# Ion–neutral drag and the one-half edge density

In a fluid model with isothermal Boltzmann electrons and no ion pressure, a symmetric planar plasma whose ions are born at rest and feel no friction has a sheath-edge density equal to half its centre density. The premise examined here is the absence of friction. Dropping it changes the edge density, the presheath potential drop and the ionisation rate that sustains the discharge.

## The model

The plasma fills $-L\le x\le L$ and is symmetric about $x=0$. The premises are:

- The plasma is steady and quasineutral, with one species of singly charged ion of mass $M$, density $n$ and fluid velocity $u$. Ion pressure is omitted.
- The electrons have a uniform temperature $T_e$, written in energy units, and obey the Boltzmann relation $n=n_0\exp(e\phi/T_e)$. Here $e$ is the elementary charge, and the potential $\phi$ is zero at the centre.
- Each electron ionises the gas at a uniform frequency $\nu$, and the new ions are born at rest.
- The sheaths are treated as thin and free of ionisation, so the flux at $x=L$ is the flux to the wall.

To test the premise of no friction, let the ions lose momentum to a stationary gas at a frequency $\nu_m$, taken as independent of position and speed. The ion particle and momentum balances are

$$\frac{d(nu)}{dx}=\nu n,\qquad M\frac{d(nu^2)}{dx}=-en\frac{d\phi}{dx}-M\nu_m nu. \tag{1}$$

Using the first to expand the second gives

$$Mu\frac{du}{dx}=-e\frac{d\phi}{dx}-M(\nu+\nu_m)u.$$

Ionisation thus acts as a drag of its own, because each new ion must be brought up to the speed of the flow. The measure of friction is therefore the ratio

$$b=\frac{\nu_m}{\nu}.$$

Define the Bohm speed $u_B=\sqrt{T_e/M}$ and the scaled variables $N=n/n_0$, $w=u/u_B$ and $\xi=\nu x/u_B$. The Boltzmann relation gives $en\,d\phi/dx=T_e\,dn/dx$. With a prime for $d/d\xi$, equations (1) become

$$(Nw)'=N,\qquad \left[N(1+w^2)\right]'=-bNw, \tag{2}$$

with $N=1$ and $w=0$ at the centre. Solving for the derivatives,

$$w'=\frac{1+(1+b)w^2}{1-w^2},\qquad \frac{N'}{N}=-\frac{(2+b)w}{1-w^2}. \tag{3}$$

Both diverge at $w=1$ for any $b\ge0$. The quasineutral solution ends there, and this point defines the sheath edge: friction leaves the edge speed at $u_B$. With $n_s$ the density at that point, the three quantities of interest are

$$h=\frac{n_s}{n_0},\qquad \Delta\phi=\frac{T_e}{e}\ln\frac1h,\qquad \xi_s=\frac{\nu L}{u_B}.$$

## Where the assumption enters

The quantity $N(1+w^2)$ is the electron pressure plus the ion momentum flux, in units of $n_0T_e$. For $b=0$, the second of equations (2) says that it is conserved, so $N=1/(1+w^2)$. The first of equations (3) integrates to $\xi=2\arctan w-w$. Setting $w=1$ gives the drag-free result:

$$h=\frac12,\qquad e\,\Delta\phi=T_e\ln2,\qquad L=\left(\frac{\pi}{2}-1\right)\frac{u_B}{\nu}. \tag{4}$$

The one-half is thus a force balance. The pressure $n_0T_e$ at the centre supports the pressure $n_sT_e$ at the edge and an ion momentum flux of equal size.

With friction, integrating the same equation from centre to edge gives

$$1-2h=b\int_0^{\xi_s}Nw\,d\xi. \tag{5}$$

The right side is the momentum handed to the gas per unit area and time, in units of $n_0T_e$. The assumption consists in setting it to zero. Since the integrand is positive, any $b>0$ makes $h$ smaller than one-half.

## The first correction

The right side of (5) already carries a factor $b$, so to first order the integral can be taken over the drag-free profile. With $N=1/(1+w^2)$ and $d\xi=(1-w^2)\,dw/(1+w^2)$,

$$\int_0^1\frac{w(1-w^2)}{(1+w^2)^2}\,dw=\int_0^1\left[\frac{2w}{(1+w^2)^2}-\frac{w}{1+w^2}\right]dw=\frac{1-\ln2}{2}\equiv c_h.$$

Hence

$$h=\frac12\left(1-c_hb\right)+O(b^2),\qquad \frac{e\,\Delta\phi}{T_e}=\ln2+c_hb+O(b^2). \tag{6}$$

The half-width follows from the first of equations (3), expanded in $b$:

$$\xi_s=\int_0^1\frac{(1-w^2)\,dw}{1+(1+b)w^2}=\frac{\pi}{2}-1-b\int_0^1\frac{w^2(1-w^2)}{(1+w^2)^2}\,dw+O(b^2).$$

The last integrand equals $-1+3/(1+w^2)-2/(1+w^2)^2$, and its integral is $(\pi-3)/2$. Therefore

$$\xi_s=\left(\frac{\pi}{2}-1\right)(1-c_Lb)+O(b^2),\qquad c_L=\frac{\pi-3}{\pi-2}. \tag{7}$$

The coefficients are $c_h$ = 0.153 and $c_L$ = 0.124. To first order, the relative changes in $h$ and $\xi_s$ are each less than one-sixth of $b$.

The truncation can be checked, because (3) also integrates in closed form. Dividing one equation by the other gives $d\ln N/dw=-(2+b)w/[1+(1+b)w^2]$. Integrating this and the expression for $\xi_s$ from $w=0$ to $1$ yields

$$h=(2+b)^{-\frac{2+b}{2(1+b)}},\qquad \xi_s=\frac{2+b}{(1+b)^{3/2}}\arctan\sqrt{1+b}-\frac{1}{1+b}. \tag{8}$$

Expanding (8) about $b=0$ returns (6) and (7).

Compared with the closed form (8), the first-order line (6) overstates the fall of $h$ below one-half, and the plot against $b$ shows the gap widening as friction grows. At $b=1$ the line gives 0.423 against the closed-form 0.439. At $b$ = 0.414, marked for the argon reactor treated below, the two still nearly coincide.

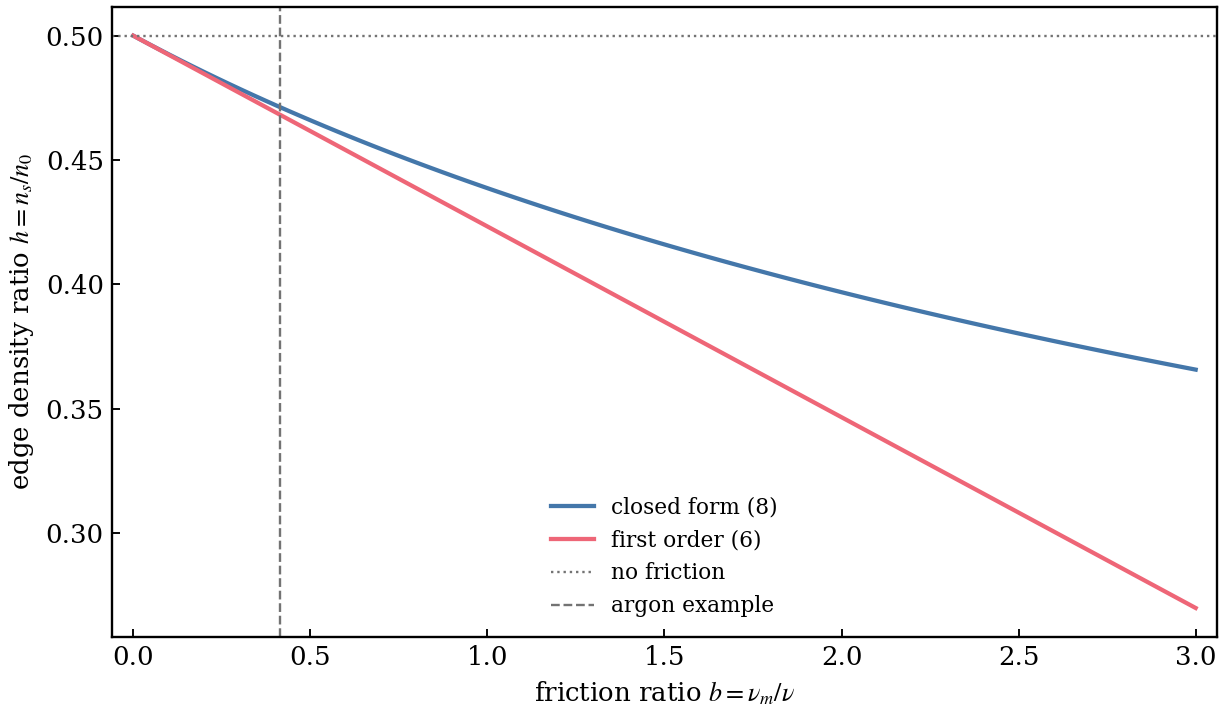

## The shift in electron temperature

In a reactor of fixed gap and gas density $n_g$, the relation for the half-width determines $T_e$. Take a model gas with

$$\nu=n_gK_0\,e^{-E/T_e},\qquad \nu_m=n_gK_m,$$

where $K_0$, $K_m$ and the activation energy $E$ are constants. The temperature must then satisfy

$$\frac{n_gK_0L\,e^{-E/T_e}}{\sqrt{T_e/M}}=\xi_s(b),\qquad b=\frac{K_m}{K_0}\,e^{E/T_e}. \tag{9}$$

The logarithmic derivative of the left side with respect to $\ln T_e$ is $E/T_e-1/2$, so that side rises with temperature for $T_e<2E$. Let $T_0$ be the drag-free root on this branch, and let $b_0$ be $b$ evaluated at $T_0$. By (4),

$$b_0=\frac{\nu_mL}{(\pi/2-1)\,u_B(T_0)}.$$

The temperature shift alters $b$ at second order in $K_m$, so $b_0$ serves in the first-order formulas. Linearising (9) with (7) gives

$$\frac{\delta T_e}{T_0}=-\frac{c_Lb_0}{E/T_0-1/2}. \tag{10}$$

Friction holds the ions longer, so less ionisation is needed and the electrons are cooler. The drop in volts and the wall flux $\Gamma=hn_0u_B$, taken at fixed $n_0$, each combine (6) with (10):

$$\frac{\delta(\Delta\phi)}{\Delta\phi}=\frac{c_hb_0}{\ln2}+\frac{\delta T_e}{T_0},\qquad \frac{\delta\Gamma}{\Gamma}=-c_hb_0+\frac12\frac{\delta T_e}{T_0}. \tag{11}$$

## Size in an argon inductive reactor at 1 mTorr

Represent the reactor as a slab with an assumed half-gap of 5 cm and no radial loss. The coil's role in the model is to supply the power that keeps the electrons at $T_e$. The ion mass is 39.95 amu. An assumed gas temperature $T_g$ of 600 K sets the density at pressure $p$ to $n_g=p/(k_BT_g)$ = 1.61 × 10¹⁹ m⁻³, while the atoms are still treated as stationary in (1).

The rate parameters are assumed round values: $K_0$ = 5 × 10⁻¹⁴ m³/s, $E$ = 16 eV and $K_m$ = 10⁻¹⁵ m³/s. The results below belong to this model gas.

Without friction, (9) gives $T_0$ = 5.38 eV, a Bohm speed of 3.61 km/s and $\nu$ = 4.12 × 10⁴ s⁻¹. The friction frequency is $\nu_m$ = 1.61 × 10⁴ s⁻¹, so $b_0$ = 0.391.

The first-order column below uses (6), (7), (10) and (11) with this $b_0$. The closed-form column solves (9) numerically with (8), which gives $b$ = 0.414.

| Quantity | No friction | First order | Closed form |
|---|---|---|---|
| Edge density ratio $h$ | 1/2 | 0.470 | 0.471 |
| Scaled half-width $\nu L/u_B$ | 0.571 | 0.543 | 0.544 |
| Electron temperature (eV) | 5.382 | 5.276 | 5.280 |
| Presheath drop (V) | 3.73 | 3.98 | 3.97 |
| $\Gamma/n_0$ (km/s) | 1.803 | 1.677 | 1.683 |

To first order, friction lowers the edge density ratio by 6.0%, the electron temperature by 2.0% and the flux at fixed centre density by 7.0%. It raises the presheath drop by 6.7%. These corrections are proportional to the assumed $K_m$. In each row, the first-order change differs from the closed-form change by less than a tenth of the latter.

In this model, friction is more than a third as strong as the drag from ionisation, yet the one-half rule errs by less than a tenth. A centre density inferred from a known wall flux and electron temperature as $2\Gamma/u_B$ equals $2h$ times the true $n_0$. With the closed-form $h$, that estimate is low by 5.7%.